## Outer fringing capacitance of a gate sidewall

The side face of a gate carries charge whose field lines pass through the spacer and end on the source or drain. The problems below derive the capacitance of this path for quarter-circle field lines, bound the total gate capacitance from below, and apply the result to a tungsten gate beside an air gap.

**Geometry.** The structure is uniform along its width, so all charges, energies and capacitances are given per unit width. In the cross-section, the source or drain surface is the half-line $y=0$, $x>0$. The gate sidewall is the segment $x=0$, $t\le y\le t+h$. The gate dielectric of thickness $t$ lies at $x<0$ and ends flush with the sidewall. A spacer of uniform absolute permittivity $\varepsilon$ fills the quadrant $x>0$, $y>0$, at least out to the distance $t+h$ from the origin. It contains no space charge.

**Conventions.** Both surfaces are treated as perfect conductors. The electrostatic potential is $\varphi=0$ just outside the source or drain surface and $\varphi=U$ just outside the gate. Polar coordinates $r,\theta$ are centred at the origin, with $\theta=0$ on the source or drain and $\theta=\pi/2$ on the sidewall.

### Problem 1: The field between wall and plane

Consider the sector $t<r<t+h$, $0<\theta<\pi/2$. Assume that no field crosses its two arcs $r=t$ and $r=t+h$. Find the potential and the field, and show that every field line in the sector is a quarter circle.

**Solution.** In the charge-free spacer the potential obeys Laplace's equation,

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\varphi}{\partial r}\right)+\frac1{r^2}\frac{\partial^2\varphi}{\partial\theta^2}=0 .$$

A potential linear in the angle makes both terms vanish. The values on the two conductors fix its coefficients:

$$\varphi=\frac{2U}{\pi}\,\theta .$$

Its radial derivative is zero, so the condition on the arcs is met as well.

The solution is unique. Let $d$ be the difference of two solutions. It vanishes on both conductors, and its normal derivative vanishes on both arcs. Green's first identity then gives $\int|\nabla d|^2\,dA=0$. Hence $d$ is constant, and its value on the conductors makes it zero.

The field is

$$\mathbf E=-\nabla\varphi=-\frac{2U}{\pi r}\,\hat{\boldsymbol\theta}.$$

It has no radial component, so a field line keeps its radius from one conductor to the other. Each line is a quarter circle of length $\pi r/2$. The product of this length and the field magnitude is $|U|$ for every $r$, as the common potential difference requires.

### Problem 2: The fringing capacitance

Find the charge on the sidewall and from it the capacitance $C_f$. Confirm the result with the charge on the source or drain and with the field energy.

**Solution.** On the sidewall $\hat{\boldsymbol\theta}=-\hat{\mathbf x}$, and the normal pointing out of the gate is $+\hat{\mathbf x}$. The surface charge density at height $y=r$ is therefore

$$\sigma(y)=\varepsilon E_x=\frac{2\varepsilon U}{\pi y}.$$

Integration over the wall gives the charge per unit width,

$$Q=\int_t^{t+h}\frac{2\varepsilon U}{\pi y}\,dy=\frac{2\varepsilon U}{\pi}\ln\frac{t+h}{t}.$$

Division by $U$ yields the fringing capacitance per unit width of one sidewall:

$$\boxed{C_f=\frac{2\varepsilon}{\pi}\ln\left(1+\frac ht\right)}$$

The same expression follows from flux tubes. A tube between the radii $r$ and $r+dr$ has cross-section $dr$ per unit width and length $\pi r/2$, hence the capacitance $\varepsilon\,dr/(\pi r/2)$. All tubes connect the same two conductors, so their capacitances add, and the sum is the integral above.

On the source or drain $\hat{\boldsymbol\theta}=\hat{\mathbf y}$, and the outward normal is $+\hat{\mathbf y}$. The charge density there is $-2\varepsilon U/(\pi x)$. Its integral from $x=t$ to $x=t+h$ is $-Q$, so the two conductors carry opposite charges.

The field energy per unit width is

$$W=\frac{\varepsilon}{2}\int_0^{\pi/2}\!\!\int_t^{t+h}\left(\frac{2U}{\pi r}\right)^2 r\,dr\,d\theta=\frac{\varepsilon U^2}{\pi}\ln\left(1+\frac ht\right)=\frac12C_fU^2 .$$

Charge and energy thus give the same capacitance.

### Problem 3: Where the charge sits

Find the height $s$ above the lower gate edge below which half of the sidewall charge lies. Then find how $C_f$ responds to small changes of $h$ and of $t$.

**Solution.** The part of the wall from $y=t$ to $y=t+s$ carries the charge $(2\varepsilon U/\pi)\ln(1+s/t)$. Setting it equal to $Q/2$ gives

$$\ln\left(1+\frac st\right)=\frac12\ln\left(1+\frac ht\right),$$

and therefore

$$s=\sqrt{t(t+h)}-t .$$

In terms of distance from the origin, the dividing point lies at the geometric mean of the inner and outer radii.

The derivatives of the capacitance are

$$\frac{\partial C_f}{\partial h}=\frac{2\varepsilon}{\pi(t+h)},\qquad \frac{\partial C_f}{\partial t}=-\frac{2\varepsilon h}{\pi t(t+h)} .$$

Their magnitudes stand in the ratio

$$\left|\frac{\partial C_f/\partial t}{\partial C_f/\partial h}\right|=\frac ht .$$

For a wall taller than the dielectric is thick, a small change of $t$ therefore alters $C_f$ more than an equal change of $h$. The first derivative also shows that each further layer on top of the gate adds less capacitance than an equally thick layer below it.

### Problem 4: Scaling with and without the gate height

A gate of length $L$ has the parallel-plate capacitance $C_p=\varepsilon_dL/t$ per unit width, where $\varepsilon_d$ is the absolute permittivity of its dielectric. Both $L$ and $t$ are divided by a factor $k>1$, with all permittivities held fixed. Compare the change of $C_f$ when $h$ is divided by $k$ too with its change when $h$ stays fixed.

**Solution.** The ratio $L/t$ does not change, so $C_p$ keeps its value in both cases.

If $h$ is divided by $k$ too, the ratio $h/t$ stays the same and $C_f$ is unchanged. The division of the capacitance between plate and fringe then survives the scaling.

If $h$ stays fixed, $h/t$ becomes $kh/t$. The fringing capacitance of each sidewall rises by

$$\Delta C_f=\frac{2\varepsilon}{\pi}\left[\ln\left(1+\frac{kh}{t}\right)-\ln\left(1+\frac ht\right)\right]=\frac{2\varepsilon}{\pi}\ln\frac{t+kh}{t+h}.$$

Because $t+kh<k(t+h)$, the rise obeys

$$0<\Delta C_f<\frac{2\varepsilon}{\pi}\ln k .$$

The upper bound is the limit of $\Delta C_f$ for $h/t\to\infty$.

For a gate with two equal sidewalls, the ratio of fringe to plate capacitance is

$$\frac{2C_f}{C_p}=\frac{4\varepsilon t}{\pi\varepsilon_dL}\ln\left(1+\frac ht\right).$$

At fixed $h$ the prefactor stays constant under this scaling while the logarithm grows. The fringe therefore gains weight relative to the plate. A lower spacer permittivity reduces the ratio in direct proportion.

### Problem 5: A lower bound on the total capacitance

Let the gate be a conducting rectangle of length $L$ and height $h$ with two equal sidewalls. Let the whole line $y=0$, including the channel, be a conductor at zero potential. The dielectrics are linear and free of space charge, and every permittivity is positive. Drop the assumption that no field crosses the arcs. Show that the total capacitance per unit width obeys

$$C_{\rm tot}\ge C_p+2C_f .$$

**Solution.** The energy per unit width of the true potential is $W=\tfrac12C_{\rm tot}U^2$. It is an integral of the non-negative density $\tfrac12\varepsilon(\mathbf r)|\nabla\varphi|^2$ over all dielectric regions. Leaving out regions cannot raise it. Keep three regions that do not overlap: the strip under the gate and the sector of Problem 1 on each side.

In a sector, $|\nabla\varphi|^2\ge r^{-2}(\partial\varphi/\partial\theta)^2$. On each arc the true potential rises from $0$ to $U$, so the Cauchy–Schwarz inequality gives

$$U^2=\left(\int_0^{\pi/2}\frac{\partial\varphi}{\partial\theta}\,d\theta\right)^2\le\frac\pi2\int_0^{\pi/2}\left(\frac{\partial\varphi}{\partial\theta}\right)^2d\theta .$$

The energy in one sector consequently satisfies

$$W_{\rm sector}\ge\frac\varepsilon2\int_t^{t+h}\frac{dr}{r}\,\frac{2U^2}{\pi}=\frac12C_fU^2 .$$

The same argument applies to each vertical line of length $t$ under the gate. There $\int_0^t(\partial\varphi/\partial y)^2dy\ge U^2/t$, and integration over the gate length gives at least $\tfrac12C_pU^2$.

Adding the three energies and dividing by $U^2/2$ proves the bound.

A trial potential shows how a departure from the linear angular profile costs energy. Take $\varphi=U[2\theta/\pi+a\sin2\theta]$, which keeps the values on both conductors. Its angular integral is

$$\int_0^{\pi/2}\left(\frac{\partial\varphi}{\partial\theta}\right)^2d\theta=U^2\left(\frac2\pi+\pi a^2\right),$$

with its minimum at $a=0$.

### Problem 6: A tighter bound from elliptical field lines

The quarter circles leave out the part of the spacer with $r<t$, next to the lower gate edge. Use the coordinates

$$x=t\sinh u\cos v,\qquad y=t\cosh u\sin v,\qquad u>0,\quad 0<v<\frac\pi2,$$

to include it. Find the capacitance $C_e$ of the region between the sidewall and the source or drain, bounded by field lines $u=\text{const}$, and compare it with $C_f$.

**Solution.** The coordinates satisfy $x+iy=t\sinh(u+iv)$. They form a conformal map, under which solutions of Laplace's equation remain solutions. The line $v=0$ is the source or drain surface. The line $v=\pi/2$ is the vertical line $x=0$ with $y=t\cosh u$, which starts at the lower gate edge. The line $u=0$ is the segment between that edge and the origin.

The top of the wall has the coordinate $u_h$ given by $\cosh u_h=1+h/t$. Assume that no field crosses $u=0$ or $u=u_h$. The potential is then $\varphi=2Uv/\pi$. Its field lines have constant $u$ and are quarter ellipses with a focus at the lower gate edge.

Near the sidewall $\partial x/\partial v=-t\sinh u$. The charge density there is

$$\sigma_e(y)=\frac{2\varepsilon U}{\pi t\sinh u}=\frac{2\varepsilon U}{\pi\sqrt{y^2-t^2}} .$$

Integration from $t$ to $t+h$ gives

$$C_e=\frac{2\varepsilon}{\pi}\,\operatorname{arcosh}\left(1+\frac ht\right).$$

The integral converges although the density diverges at the edge.

With $q=1+h/t$ and $\operatorname{arcosh}q=\ln(q+\sqrt{q^2-1})$, the difference between the two capacitances is

$$C_e-C_f=\frac{2\varepsilon}{\pi}\ln\left(1+\sqrt{1-\frac1{q^2}}\right).$$

It is positive and smaller than $(2\varepsilon/\pi)\ln2$, the value it approaches for $h/t\to\infty$.

The capacitance per unit width of one sidewall, divided by $\varepsilon$, is plotted against $h/t$ for quarter-elliptical and quarter-circle field lines. The elliptical value is the larger one throughout. For tall walls the two curves run nearly parallel, with a separation close to $(2/\pi)\ln2$.

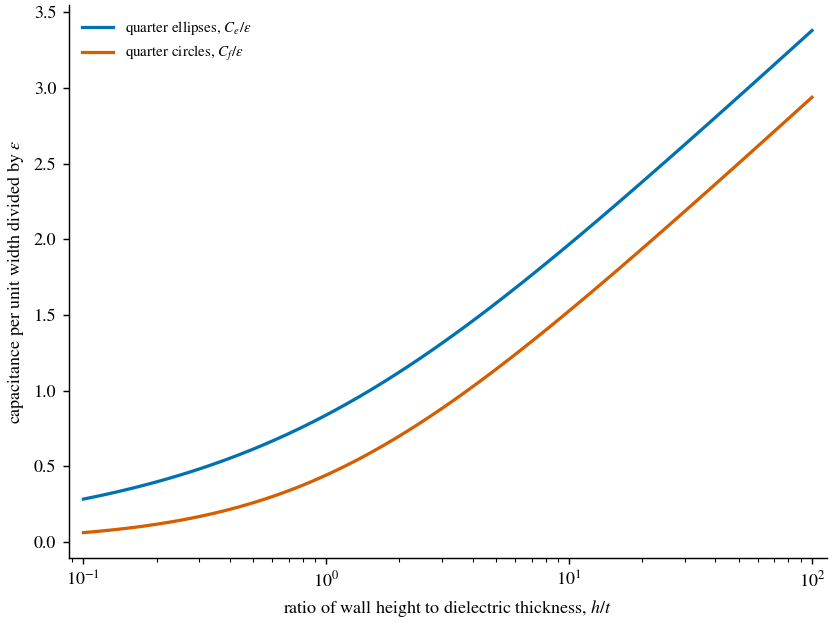

The energy argument of Problem 5 carries over. The energy integral keeps its form under a conformal map, and on each line of constant $u$ the potential rises by $U$ while $v$ runs over $\pi/2$. The elliptical regions overlap neither each other nor the strip under the gate. Dropping the no-crossing assumption again, one obtains

$$C_{\rm tot}\ge C_p+2C_e>C_p+2C_f .$$

Under the premises of Problem 5, the sum $C_p+2C_f$ thus underestimates the total capacitance by at least $2(C_e-C_f)$.

### Problem 7: Charge caused by unequal work functions

The gate has the work function $\Phi_G$ and the source or drain surface the work function $\Phi_S$. Each is uniform over its surface, and the gap between the surfaces holds neither charge nor dipole layers beyond those contained in the work functions. A voltage $V$ is applied to the gate relative to the source or drain. Find the sidewall charge for quarter-circle field lines.

**Solution.** Let $e>0$ be the elementary charge. The applied voltage places the Fermi level of the gate at $-eV$ relative to that of the source or drain. The energy of an electron at rest just outside a surface exceeds the Fermi level by the work function. This energy is also $-e$ times the local electrostatic potential, up to a common constant. Subtraction of the two surfaces gives

$$-eU=-eV+\Phi_G-\Phi_S,$$

or

$$U=V-\frac{\Phi_G-\Phi_S}{e}.$$

The sidewall charge per unit width is

$$Q=C_f\left(V-\frac{\Phi_G-\Phi_S}{e}\right).$$

A gate with the larger work function therefore carries negative sidewall charge at $V=0$. Since the offset does not depend on $V$, the differential capacitance $dQ/dV$ remains $C_f$.

### Problem 8: Tungsten gate with an air-gap spacer

A tungsten gate has length $L=$ 15 nm and sidewall height $h=$ 30 nm. Its dielectric is $t=$ 2 nm thick. An air gap fills the spacer region on both sides. The model assumes a relative permittivity of 1 for the gap and 16 for the gate dielectric. For comparison, a model solid spacer of the same shape has an assumed relative permittivity of 7.

The compiled work function of polycrystalline tungsten is 4.55 eV (Tran 2019). The source and drain surfaces are modelled as conductors with an assumed work function of 4.05 eV. Find the fringing capacitance, its weight beside the plate capacitance, and the sidewall charge at $V=0$ and at $V=$ 0.7 V.

**Solution.** The geometric ratio is $1+h/t=$ 16. With the air gap, the boxed formula gives for one sidewall

$C_f=$ 15.6 pF/m.

The unit pF/m equals aF/µm, so the same number is the capacitance in attofarads for each micrometre of gate width. The parallel-plate part is $C_p=$ 1060 pF/m. The two spacers compare as follows.

| Quantity | Air gap | Solid spacer |
|---|---|---|
| $C_f$, one side, in pF/m | 15.6 | 109 |
| $C_e$, one side, in pF/m | 19.5 | 137 |
| $2C_f/C_p$ in percent | 2.94 | 20.6 |

Replacing the solid spacer by the air gap lowers the quarter-circle capacitance of both sides together by 188 pF/m. The elliptical value exceeds the quarter-circle value by the factor 1.25 for either spacer, because both are proportional to $\varepsilon$.

Half of the sidewall charge in the quarter-circle model lies within $s=$ 6 nm of the lower gate edge. If $L$ and $t$ are halved while $h$ stays fixed, Problem 4 gives a rise of 3.73 pF/m per sidewall for the air gap and 26.1 pF/m for the solid spacer. The plate capacitance does not change in this step.

The work functions differ by 0.500 eV, with tungsten having the larger one. At $V=0$ the potential difference across the air gap is therefore $U=$ −0.500 V. Each sidewall carries −7.81 pC/m, which corresponds to 48.8 excess electrons per micrometre of gate width. At $V=$ 0.7 V the potential difference is 0.200 V and the sidewall charge is 3.13 pC/m. The sign has changed between the two voltages, while the ratio of the charge difference to the voltage difference is $C_f$.

Tungsten enters the charge through its work function. The capacitance itself depends on the spacer permittivity and on $h/t$:

$$C_f=\frac{2\varepsilon}{\pi}\ln\left(1+\frac ht\right).$$